\section*{Film thickness that suppresses depthwise spinodal demixing}

\subsection*{Result}

A two-component resist film fills the layer $0<z<h$ between two flat parallel walls. The volume fraction of component 1 is $\phi$, and the free energy is
\begin{equation}
F[\phi]=\int\left[f(\phi)+\frac{\kappa}{2}|\nabla\phi|^2\right]dV ,\qquad \kappa>0 .
\label{F}
\end{equation}
The film is uniform at composition $\bar\phi$ and lies inside its spinodal, so $f''(\bar\phi)<0$. Write $A=|f''(\bar\phi)|$. The walls are neutral and impermeable. To first order in the departure from uniformity, all composition modes that vary through the depth decay if and only if
\begin{equation}
h<h_c=\pi\sqrt{\frac{\kappa}{A}} .
\label{hc}
\end{equation}
Modes that are uniform through the depth and have a lateral wavelength above $2h_c$ grow at every thickness. A film thinner than $h_c$ is therefore stable against layering but still unstable against demixing in its plane.

\subsection*{Conventions}

The gradient coefficient $\kappa$ is constant. The film is periodic in $x$ and $y$, and at least one of the two periods exceeds $2h_c$, so that a lateral wavelength above $2h_c$ fits. Composition is conserved and moves down the gradient of the exchange potential $\mu$ with mobility $M>0$:
\begin{equation}
\frac{\partial\phi}{\partial t}=\nabla\cdot(M\nabla\mu),\qquad \mu=f'(\phi)-\kappa\nabla^2\phi .
\label{CH}
\end{equation}
Neutral means that $F$ contains no wall term. The natural boundary condition of (\ref{F}) is then $\partial_z\phi=0$ at $z=0$ and $z=h$. Impermeable means that the flux $-M\partial_z\mu$ vanishes there.

Set $\phi=\bar\phi+u$. Conservation gives $\int u\,dV=0$. To first order in $u$, with $M$ taken at $\bar\phi$,
\begin{equation}
\frac{\partial u}{\partial t}=M\nabla^2\mu_u,\qquad \mu_u=-Au-\kappa\nabla^2u ,
\label{lin}
\end{equation}
\begin{equation}
\partial_zu=\partial_z\mu_u=0\quad\text{at } z=0,\,h .
\label{bc}
\end{equation}
Every perturbation splits into a lateral part and a depth part,
\begin{equation}
u=\bar u(x,y)+v(x,y,z),\qquad \bar u=\frac1h\int_0^hu\,dz,\qquad \int_0^hv\,dz=0 .
\label{split}
\end{equation}
Suppression of depthwise demixing means that $v$ decays to zero from any small initial form. The norm used below is $\|v\|^2=\int v^2dV$.

\subsection*{A film just inside its spinodal}

Take as a model a blend with the Flory--Huggins free-energy density
\begin{equation}
f=\frac{k_BT}{\Omega}\left[\frac{\phi\ln\phi}{N_1}+\frac{(1-\phi)\ln(1-\phi)}{N_2}+\chi\phi(1-\phi)\right],
\end{equation}
where $\Omega$ is the site volume, $N_1$ and $N_2$ are the numbers of sites per molecule, and $\chi$ is the interaction parameter at the temperature $T$ reached by the quench. Two differentiations give
\begin{equation}
f''(\bar\phi)=-\frac{2k_BT}{\Omega}(\chi-\chi_s),\qquad
\chi_s=\frac12\left[\frac1{N_1\bar\phi}+\frac1{N_2(1-\bar\phi)}\right].
\end{equation}
The spinodal is at $\chi=\chi_s$. With the quench depth $\delta=\chi-\chi_s>0$, equation (\ref{hc}) becomes
\begin{equation}
h_c=\pi\sqrt{\frac{\kappa\Omega}{2k_BT\,\delta}} .
\label{hdelta}
\end{equation}
At fixed $\kappa$, $\Omega$ and $T$ the limiting thickness diverges as $\delta^{-1/2}$ when the spinodal is approached from inside. Read the other way, a film of given thickness $h$ has no growing depth mode as long as
\begin{equation}
0<\delta<\delta_*=\frac{\pi^2\kappa\Omega}{2k_BT\,h^2} .
\end{equation}

The model film has $h=$ 40 nm and $T=$ 400 K. The assumed parameters are $N_1=$ 40 for a polymer, $N_2=$ 5 for a molecular glass, $\bar\phi=$ 0.3, $\Omega=$ 0.2 nm$^3$ and $\kappa=$ 60 meV/nm. They place the spinodal at $\chi_s=$ 0.185. All numbers in this entry belong to this model.

For a quench to $\delta=$ 0.05 \% (that is, in hundredths of the pure number $\chi$), the limiting thickness is $h_c=$ 58.6 nm. The film is thinner than this, so its depth modes decay. It loses this protection at $\delta_*=$ 0.107 \%. Lateral modes with wavelengths above $2h_c=$ 117 nm grow in the same film. The table follows the limiting thickness towards the spinodal at fixed $T$.

\begin{center}
\begin{tabular}{ccc}
$\delta$ (\%) & $h_c$ (nm) & First depth mode of the film\\ \hline
0.200 & 29.3 & grows\\
0.100 & 41.4 & decays\\
0.0500 & 58.6 & decays\\
0.0125 & 117 & decays
\end{tabular}
\end{center}

By (\ref{hdelta}), dividing $\delta$ by four doubles $h_c$, as the last two rows show.

\subsection*{First derivation: growth rates of normal modes}

This route solves the linear equation of motion.

\paragraph{Modes.} The functions
\begin{equation}
\cos\left(\frac{n\pi z}{h}\right)e^{i(q_xx+q_yy)},\qquad n=0,1,2,\ldots
\end{equation}
with $q_x$ and $q_y$ fitted to the lateral periods, form a complete orthogonal set on the film. Each has zero slope in $z$ at both walls. Each is also an eigenfunction of the Laplacian,
\begin{equation}
\nabla^2\to-k^2,\qquad k^2=q^2+\frac{n^2\pi^2}{h^2},\qquad q^2=q_x^2+q_y^2 .
\label{k}
\end{equation}
Hence $\mu_u$ of a mode is the mode times the constant $\kappa k^2-A$, and both conditions (\ref{bc}) hold.

\paragraph{Growth rate.} Insert a mode with amplitude $a(t)$ into (\ref{lin}). The outer Laplacian supplies the factor $-k^2$, so
\begin{equation}
\frac{da}{dt}=\sigma a,\qquad \sigma=Mk^2\left(A-\kappa k^2\right).
\label{sigma}
\end{equation}
Orthogonality makes the amplitudes independent of one another. A mode with $k\neq0$ grows if $k^2<A/\kappa$, is neutral if $k^2=A/\kappa$, and decays if $k^2>A/\kappa$. The mode with $k=0$ is absent because $\int u\,dV=0$.

\paragraph{Depth modes.} The modes with $n\ge1$ average to zero over the depth and make up $v$. For them (\ref{k}) gives $k^2\ge\pi^2/h^2$. If $h<h_c$, then
\begin{equation}
\kappa k^2\ge\frac{\kappa\pi^2}{h^2}>\frac{\kappa\pi^2}{h_c^2}=A ,
\end{equation}
and every one of them decays, whatever its lateral wavevector. The decay rate $-\sigma=Mk^2(\kappa k^2-A)$ has the derivative $M(2\kappa k^2-A)$ with respect to $k^2$, which is positive for $k^2>A/\kappa$. The slowest decay therefore belongs to the smallest $k^2$, at $n=1$ and $q=0$:
\begin{equation}
\Gamma=M\frac{\pi^2}{h^2}\left(\frac{\kappa\pi^2}{h^2}-A\right).
\label{Gamma}
\end{equation}
Since the modes are orthogonal, $\|v\|^2$ is a sum of squared amplitudes with positive weights, and
\begin{equation}
\|v(t)\|\le\|v(0)\|\,e^{-\Gamma t} .
\end{equation}
If $h=h_c$, the mode $n=1$, $q=0$ has $\sigma=0$ and persists. If $h>h_c$, it has $\sigma>0$ and grows. The condition (\ref{hc}) is thus both sufficient and necessary.

\paragraph{Lateral modes.} For $n=0$ the thickness drops out of (\ref{sigma}):
\begin{equation}
\sigma=Mq^2(A-\kappa q^2)>0\quad\text{for}\quad 0<q<\sqrt{\frac A\kappa}=\frac{\pi}{h_c} .
\end{equation}
The growing wavelengths $2\pi/q$ are those above $2h_c$. As a function of $q^2$ the rate is a downward parabola with its top at $q^2=A/(2\kappa)$, so that
\begin{equation}
\sigma\le\sigma_m=\frac{MA^2}{4\kappa},\qquad \lambda_m=2\sqrt2\,h_c ,
\end{equation}
where $\lambda_m$ is the wavelength at the top. From $\pi^2/h^2=(A/\kappa)(h_c/h)^2$ and (\ref{Gamma}),
\begin{equation}
\frac{\Gamma}{\sigma_m}=4\,\frac{h_c^2}{h^2}\left(\frac{h_c^2}{h^2}-1\right).
\end{equation}
The mobility cancels. In the model film at $\delta=$ 0.05 \%, $\lambda_m$ is 166 nm and the ratio is 9.86: the slowest depth mode decays faster than any lateral mode grows.

At what thickness does the depth mode $n=1$, $q=0$ turn from decay to growth, and does the lateral instability change there? The plot shows its rate $\sigma$ in units of $\sigma_m$ against $h$, with $\delta=$ 0.05 \%, $T=$ 400 K and the other model parameters held fixed. The rate passes through zero at $h_c=$ 58.6 nm, while the largest lateral rate stays positive and the same at every thickness.

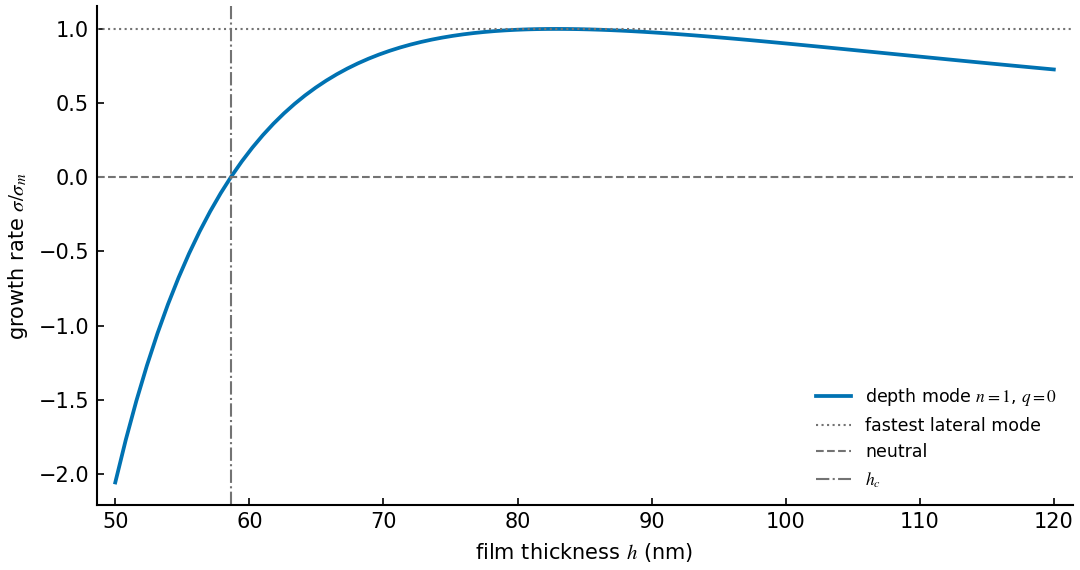

\subsection*{Second derivation: free-energy inequalities}

This route expands nothing in modes. It bounds the free-energy cost of an arbitrary depth profile and then follows the loss of free energy in time.

\paragraph{Energy of a perturbation.} Expand (\ref{F}) about $\bar\phi$. The linear term $f'(\bar\phi)\int u\,dV$ vanishes by conservation, and the second-order change is
\begin{equation}
E[u]=\frac12\int\left(\kappa|\nabla u|^2-Au^2\right)dV .
\label{E}
\end{equation}
Insert the split (\ref{split}). At each $(x,y)$ the depth integrals of $v$ and of its lateral derivatives vanish, while $\bar u$ does not depend on $z$. The cross terms therefore integrate to zero, and $E[u]=E[\bar u]+E[v]$.

\paragraph{An inequality for depth profiles.} Let $p=\pi/h$. At fixed $(x,y)$ define
\begin{equation}
w(z)=\int_0^zv\,dz',\qquad w(0)=w(h)=0,\qquad \partial_zw=v .
\end{equation}
Because $w$ vanishes at both walls and has a finite slope there, it can be written $w=g\sin pz$ with $g$ bounded. Then
\begin{equation}
(\partial_zw)^2=(\partial_zg)^2\sin^2pz+p\,\partial_z(g^2)\sin pz\cos pz+p^2g^2\cos^2pz .
\end{equation}
Integrate the middle term by parts. Its boundary values vanish, and it contributes $-p^2\int g^2(\cos^2pz-\sin^2pz)\,dz$. Hence
\begin{equation}
\int_0^h(\partial_zw)^2dz=p^2\int_0^hw^2dz+\int_0^h(\partial_zg)^2\sin^2pz\,dz\ \ge\ p^2\int_0^hw^2dz .
\label{W}
\end{equation}
Next, integrate by parts and apply the Cauchy--Schwarz inequality, followed by (\ref{W}):
\begin{equation}
\int_0^hv^2dz=-\int_0^hw\,\partial_zv\,dz
\le\frac1p\left(\int_0^hv^2dz\right)^{1/2}\left(\int_0^h(\partial_zv)^2dz\right)^{1/2}.
\end{equation}
Squaring and dividing by $\int v^2dz$ gives
\begin{equation}
\int_0^h(\partial_zv)^2dz\ge\frac{\pi^2}{h^2}\int_0^hv^2dz ,
\label{P}
\end{equation}
which also holds where $v=0$ at all depths.

\paragraph{The threshold.} Put (\ref{P}) into (\ref{E}) and drop the lateral gradients of $v$, which cannot lower the energy:
\begin{equation}
E[v]\ge\frac12\left(\frac{\kappa\pi^2}{h^2}-A\right)\|v\|^2 .
\label{bound}
\end{equation}
For $h<h_c$ the bracket is positive, and every nonzero depth profile costs free energy. The profile $v=\cos(\pi z/h)$ gives, in a film of volume $V$,
\begin{equation}
E=\frac V4\left(\frac{\kappa\pi^2}{h^2}-A\right),
\end{equation}
which is negative for $h>h_c$. The thickness at which depth profiles first cease to cost free energy is therefore exactly $h_c$.

\paragraph{Decay below the threshold.} Average (\ref{lin}) over the depth. The $z$-derivatives integrate to wall values, which vanish by (\ref{bc}), so $\bar u$ obeys (\ref{lin}) by itself, and by subtraction so does $v$, with potential $\mu_v=-Av-\kappa\nabla^2v$. Two integrations by parts give
\begin{equation}
\frac{dE[v]}{dt}=\int\mu_v\frac{\partial v}{\partial t}\,dV=-M\|\nabla\mu_v\|^2 .
\label{diss}
\end{equation}
The same $w$ bounds the energy by its dissipation:
\begin{equation}
2E=\int v\mu_v\,dV=-\int w\,\partial_z\mu_v\,dV\le\|w\|\,\|\nabla\mu_v\|\le\frac1p\|v\|\,\|\nabla\mu_v\| .
\end{equation}
Square this and use $\|v\|^2\le2E/(\kappa p^2-A)$ from (\ref{bound}). The result is
\begin{equation}
\|\nabla\mu_v\|^2\ge2p^2(\kappa p^2-A)E ,
\end{equation}
so (\ref{diss}) becomes $dE/dt\le-2\Gamma E$ with $\Gamma=Mp^2(\kappa p^2-A)$. Therefore
\begin{equation}
\|v(t)\|^2\le\frac{2E(0)}{\kappa p^2-A}\,e^{-2\Gamma t} ,
\end{equation}
and all depth variation dies out when $h<h_c$.

\paragraph{Growth where the energy is negative.} Take $u=a(t)C$ with $C=\cos sx$, or with $C=\cos sz$ and $s=p$. Both satisfy (\ref{bc}) and $\nabla^2C=-s^2C$, so (\ref{lin}) preserves their shape. Their energy and dissipation are
\begin{equation}
E=\frac V4(\kappa s^2-A)a^2,\qquad \|\nabla\mu_u\|^2=\frac V2s^2(\kappa s^2-A)^2a^2 .
\end{equation}
The balance $dE/dt=-M\|\nabla\mu_u\|^2$ then yields, for $\kappa s^2\ne A$ and $a\neq0$,
\begin{equation}
\frac{da}{dt}=Ms^2(A-\kappa s^2)a .
\end{equation}
The lateral ripple grows for $0<s<\pi/h_c$, whatever the thickness; a ripple along $y$ behaves alike. The depth cosine grows for $h>h_c$. At $h=h_c$ its potential $\mu_u$ vanishes, and it stays constant. This completes the second proof.

\subsection*{What each route assumes}

Both routes use a uniform starting state with $f''(\bar\phi)<0$, a constant $\kappa>0$, conserved composition, flat parallel walls without a wall energy, and perturbations small enough for the lowest-order expansion. Both treat the motion as deterministic, with no noise term in (\ref{CH}). The growth of lateral modes needs a lateral period above $2h_c$ in either route.

The first route assumes in addition

\begin{itemize}
\item the kinetic law (\ref{CH}) from the start, with one mobility $M$ for the whole uniform film;
\item both wall conditions (\ref{bc}), which make the cosines eigenfunctions;
\item completeness of the cosines and lateral waves, which extends the result from single modes to any small perturbation.
\end{itemize}

The second route divides its assumptions between two parts.

\begin{itemize}
\item The threshold (\ref{bound}) needs the free energy (\ref{F}), conservation, and profiles with square-integrable gradients. It uses neither a kinetic law nor a mobility, and no slope condition on $v$ at the walls.
\item The decay and growth laws need (\ref{lin}) and (\ref{bc}) as well, but no completeness theorem.
\end{itemize}

For perturbations that depend on $z$ alone, the decay proof also admits a mobility $M(z)\ge M_0>0$. Equation (\ref{diss}) then reads $dE/dt=-\int M(\partial_z\mu_v)^2dV\le-M_0\|\partial_z\mu_v\|^2$, and the remaining steps hold with $M_0$ in place of $M$. The limiting thickness is unchanged, because (\ref{bound}) contains no mobility.